# Self-limited saturation current of a JFET cascode

Dear colleague,

The saturation current of your cascode follows from one fact: the current through the MOSFET produces a voltage that biases the JFET gate towards pinch-off. Below I derive that current, the drain voltage at which it is reached, and its response when heating lowers the JFET gain and raises the MOSFET resistance. The last section puts in numbers for 150 °C.

## 1. Circuit and premises

The source of an n-channel, normally-on JFET is joined to the drain of a low-voltage n-channel MOSFET. I call this node the midpoint. The JFET gate is tied to the MOSFET source, which is the zero of potential. The JFET drain is the drain of the cascode, at potential $V_D\ge 0$. Current is positive from drain to source. I assume the following.

1. The MOSFET is switched on by a fixed gate voltage and acts as a constant resistance $R>0$ at every current considered.
2. The state is steady and the JFET gate carries no current, so one current $I$ flows through both devices.
3. The JFET has threshold voltage $V_T<0$. I write $V=|V_T|$ and define the overdrive $u=V_{GS}+V$. For $V_{DS}\ge 0$ its current is

$$
I=\begin{cases}
0, & u\le 0,\\
\beta\left(u\,V_{DS}-\tfrac12 V_{DS}^2\right), & u>0,\ 0\le V_{DS}\le u,\\
\tfrac{\beta}{2}\,u^2, & u>0,\ V_{DS}\ge u.
\end{cases}
$$

4. Each device is held at a uniform, fixed temperature, so $\beta$, $R$ and $V$ are constants along one output curve.

The gain $\beta$ has units of A V⁻², and the factor $\tfrac12$ in the saturated law belongs to its definition. In that law the current is independent of $V_{DS}$.

## 2. The MOSFET drop is the gate bias

By Ohm's law the midpoint sits at potential $IR$. The JFET gate is at zero and its source is at the midpoint, so

$$
V_{GS}=-IR,\qquad u=V-IR,\qquad V_{DS}=V_D-IR. \tag{1}
$$

A rise in current makes $V_{GS}$ more negative and reduces the overdrive. This is negative feedback.

The JFET cannot be cut off in this circuit. Cut-off would mean $I=0$, and equation (1) would then give $u=V>0$, which contradicts $u\le 0$. Hence $u>0$ in every steady state.

## 3. Where saturation begins

The JFET is saturated when $V_{DS}\ge u$. With equation (1) this condition reads

$$
V_D-IR\ \ge\ V-IR \quad\Longleftrightarrow\quad V_D\ge V. \tag{2}
$$

The midpoint potential cancels. The cascode therefore saturates at $V_D=|V_T|$, whatever the values of $\beta$ and $R$. A larger MOSFET drop uses up part of the drain voltage, and it lowers the JFET's own saturation voltage by the same amount.

## 4. The saturation current

For $V_D\ge V$ the saturated law and equation (1) give

$$
I=\frac{\beta}{2}\,(V-IR)^2. \tag{3}
$$

Expanding the square and collecting powers of $I$,

$$
\frac{\beta R^2}{2}\,I^2-(1+\beta RV)\,I+\frac{\beta V^2}{2}=0 .
$$

The quadratic formula gives

$$
I=\frac{1+\beta RV\pm\sqrt{(1+\beta RV)^2-(\beta RV)^2}}{\beta R^2}.
$$

Under the root, the terms $(\beta RV)^2$ cancel. With the abbreviation

$$
s=\sqrt{1+2\beta RV}>1
$$

the two candidates are $I_\pm=(1+\beta RV\pm s)/(\beta R^2)$.

To choose between them, compute the overdrive that each implies:

$$
u_\pm=V-I_\pm R=\frac{-1\mp s}{\beta R}.
$$

The upper sign gives $u_+<0$. There the JFET law prescribes zero current, so $I_+$ solves the squared equation without solving the circuit. The lower sign gives

$$
u=\frac{s-1}{\beta R}>0, \tag{4}
$$

which is admissible. The saturation current is therefore

$$
\boxed{\,I_{\rm sat}=\frac{1+\beta RV-\sqrt{1+2\beta RV}}{\beta R^2}\,},\qquad V=|V_T|. \tag{5}
$$

A second form shows the limits more clearly. Since $s^2-1=2\beta RV$, dividing equation (4) by $V$ gives

$$
\frac{u}{V}=\frac{2}{1+s},\qquad I_{\rm sat}=\frac{\beta}{2}u^2=\frac{2\beta V^2}{(1+s)^2}. \tag{6}
$$

As $R\to0$, $s\to1$ and $I_{\rm sat}\to\beta V^2/2$, the current of the JFET with its gate shorted to its source. For the midpoint potential, equation (6) gives

$$
I_{\rm sat}R=V-u=V\,\frac{s-1}{s+1}. \tag{7}
$$

As $R\to\infty$ this tends to $V$, so $I_{\rm sat}R\to V$. Because $s>1$ for every $R>0$, equations (6) and (7) also supply two strict bounds:

$$
I_{\rm sat}<\frac{\beta V^2}{2},\qquad I_{\rm sat}<\frac{V}{R}.
$$

The first bound comes from the JFET. The second comes from the feedback: a current of $V/R$ would bring the JFET gate to threshold and remove the channel that carries it.

## 5. The approach to saturation

The same premises give the curve below $V_D=V$, which tests whether the plateau joins it smoothly. For $0\le V_D\le V$ the second line of the JFET law applies. Completing the square,

$$
uV_{DS}-\tfrac12V_{DS}^2=\tfrac12\left[u^2-(u-V_{DS})^2\right],
$$

and equation (1) gives $u-V_{DS}=V-V_D$. Hence

$$
I=\frac{\beta}{2}\left[(V-IR)^2-(V-V_D)^2\right].
$$

This is the earlier quadratic with $V^2$ replaced by $V^2-(V-V_D)^2$ in its constant term. The root with $u>0$ is

$$
I(V_D)=\frac{1+\beta RV-\sqrt{1+2\beta RV+\beta^2R^2(V-V_D)^2}}{\beta R^2}. \tag{8}
$$

At $V_D=0$ the radicand is $(1+\beta RV)^2$ and the current vanishes. At $V_D=V$ equation (8) becomes equation (5). Its derivative is

$$
\frac{dI}{dV_D}=\frac{\beta\,(V-V_D)}{\sqrt{1+2\beta RV+\beta^2R^2(V-V_D)^2}} .
$$

This is positive for $V_D<V$ and zero at $V_D=V$, so the current rises steadily and meets the plateau with matching value and slope. At the origin the inverse slope is

$$
R_{\rm on}=R+\frac{1}{\beta V}, \tag{9}
$$

the series sum of the MOSFET resistance and the JFET channel resistance at zero gate bias.

## 6. How strong the feedback is

Add a small current $\delta$ to the saturated JFET law at fixed gate bias, so that $I=\tfrac{\beta}{2}u^2+\delta$. With $\beta$, $R$ and $V$ fixed, equation (1) gives $du=-R\,dI$, and therefore

$$
dI=-\beta uR\,dI+d\delta
\quad\Longrightarrow\quad
dI=\frac{d\delta}{1+\beta uR}=\frac{d\delta}{s}.
$$

The last step evaluates the response at $\delta=0$ and uses equation (4). The square root in equation (5) is thus the feedback factor: the circuit divides a small current disturbance by $s$.

You can obtain $s$ from the midpoint potential. Let $m=I_{\rm sat}R$ be its value on the plateau. Solving equation (7) for $s$ gives

$$
s=\frac{V+m}{V-m}. \tag{10}
$$

Within these premises, a midpoint reading and the threshold voltage determine the feedback factor without separate values of $\beta$ and $R$.

## 7. What heating does

Let all three parameters change slightly. From $I=\tfrac{\beta}{2}u^2$,

$$
\frac{dI}{I}=\frac{d\beta}{\beta}+\frac{2}{u}\left(dV-R\,dI-I\,dR\right).
$$

Since $2I/u=\beta u$, the term in $dI$ on the right equals $-\beta uR\,(dI/I)=-(s-1)\,dI/I$. The term in $dR$ equals $-(s-1)\,dR/R$. Equation (6) gives $V/u=(1+s)/2$. Collecting the terms in $dI/I$ on the left and dividing by $s$,

$$
\frac{dI_{\rm sat}}{I_{\rm sat}}
=\frac1s\,\frac{d\beta}{\beta}
-\frac{s-1}{s}\,\frac{dR}{R}
+\frac{s+1}{s}\,\frac{dV}{V}. \tag{11}
$$

At fixed $V$, a lower $\beta$ and a higher $R$ both reduce the saturation current. The feedback weakens the effect of $\beta$ by the factor $1/s$, while the resistance gains an influence of its own. The magnitudes of these two coefficients add up to one.

For a finite change, let the subscripts $c$ and $h$ denote the cold and hot states, with the same $V$ in both. Equation (6) gives

$$
\frac{I_h}{I_c}=\frac{\beta_h}{\beta_c}\left(\frac{1+s_c}{1+s_h}\right)^2. \tag{12}
$$

The current falls by a smaller factor than the gain when $s_h<s_c$. Because $s$ depends on $\beta RV$, this means $\beta_hR_h<\beta_cR_c$. A higher resistance therefore does not by itself ensure stronger feedback in the hot state; the product $\beta R$ decides.

## 8. Your cascode at 150 °C

Take a model SiC cascode with an assumed threshold magnitude $V$ of 6 V at both temperatures. At 25 °C, I assume a gain of 20 A V⁻² and a MOSFET resistance of 5 mΩ. At 150 °C, I assume a lower gain of 10 A V⁻² and a higher resistance of 8 mΩ. The results belong to this model.

For the hot state the dimensionless product is

$\beta RV$ = 0.480,

and the feedback factor is

$s$ = 1.40.

Equation (5) then gives

$I_{\rm sat}$ = **125 A**.

To check this through the circuit, multiply the current by the resistance. The midpoint sits at 1 V, which leaves an overdrive of 5 V. The square law with this overdrive returns 125 A, the current we started from.

The two states compare as follows.

| Quantity | 25 °C | 150 °C |
|---|---:|---:|
| JFET current (A) at zero gate bias, $\tfrac{\beta}{2}V^2$ | 360 | 180 |
| Feedback factor $s$ | 1.48 | 1.40 |
| Midpoint potential $I_{\rm sat}R$ (V) | 1.17 | 1 |
| Saturation current $I_{\rm sat}$ (A) | 234 | 125 |
| On-resistance from equation (9) (mΩ) | 13.3 | 24.7 |

The effects of gain and resistance can be separated by changing them one after the other. Lowering $\beta$ at the cold resistance takes the current from 234 A to 140 A, a factor of 0.601. The gain itself falls by the larger reduction factor 0.500, so the feedback has absorbed part of the loss. Raising $R$ to its hot value then brings the current to 125 A, a further factor of 0.891.

Together the two steps leave a fraction 0.535 of the cold saturation current. This exceeds the gain ratio because $\beta R$ falls on heating in this model, as equation (12) requires. The midpoint potential falls too, so the hot JFET has a less negative gate bias than the cold one. Both plateaus begin at the same drain voltage, 6 V, because equation (2) contains neither the gain nor the resistance.

The drain voltage $V_D$ is varied in the plot of the cascode current, which follows equation (8) up to $V_D=V$ and equation (5) beyond it. The threshold magnitude is fixed at 6 V, while $\beta$ and $R$ keep their cold values of 20 A V⁻² and 5 mΩ on one curve and their hot values of 10 A V⁻² and 8 mΩ on the other. The hot curve rises less steeply from the origin and levels off at a lower current, but both join their plateaus smoothly at the same drain voltage.

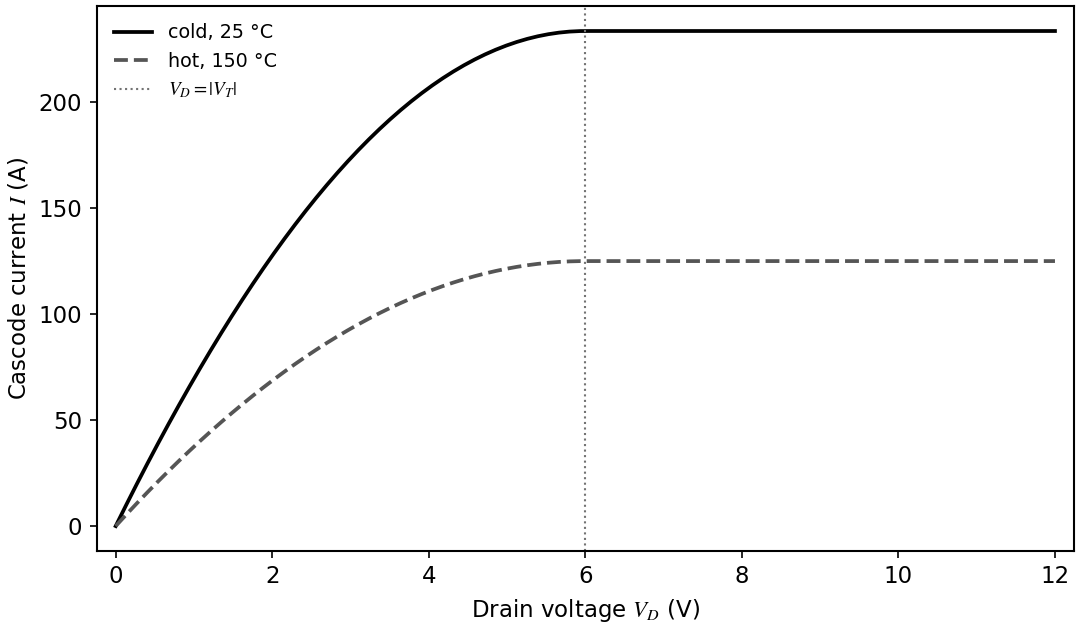

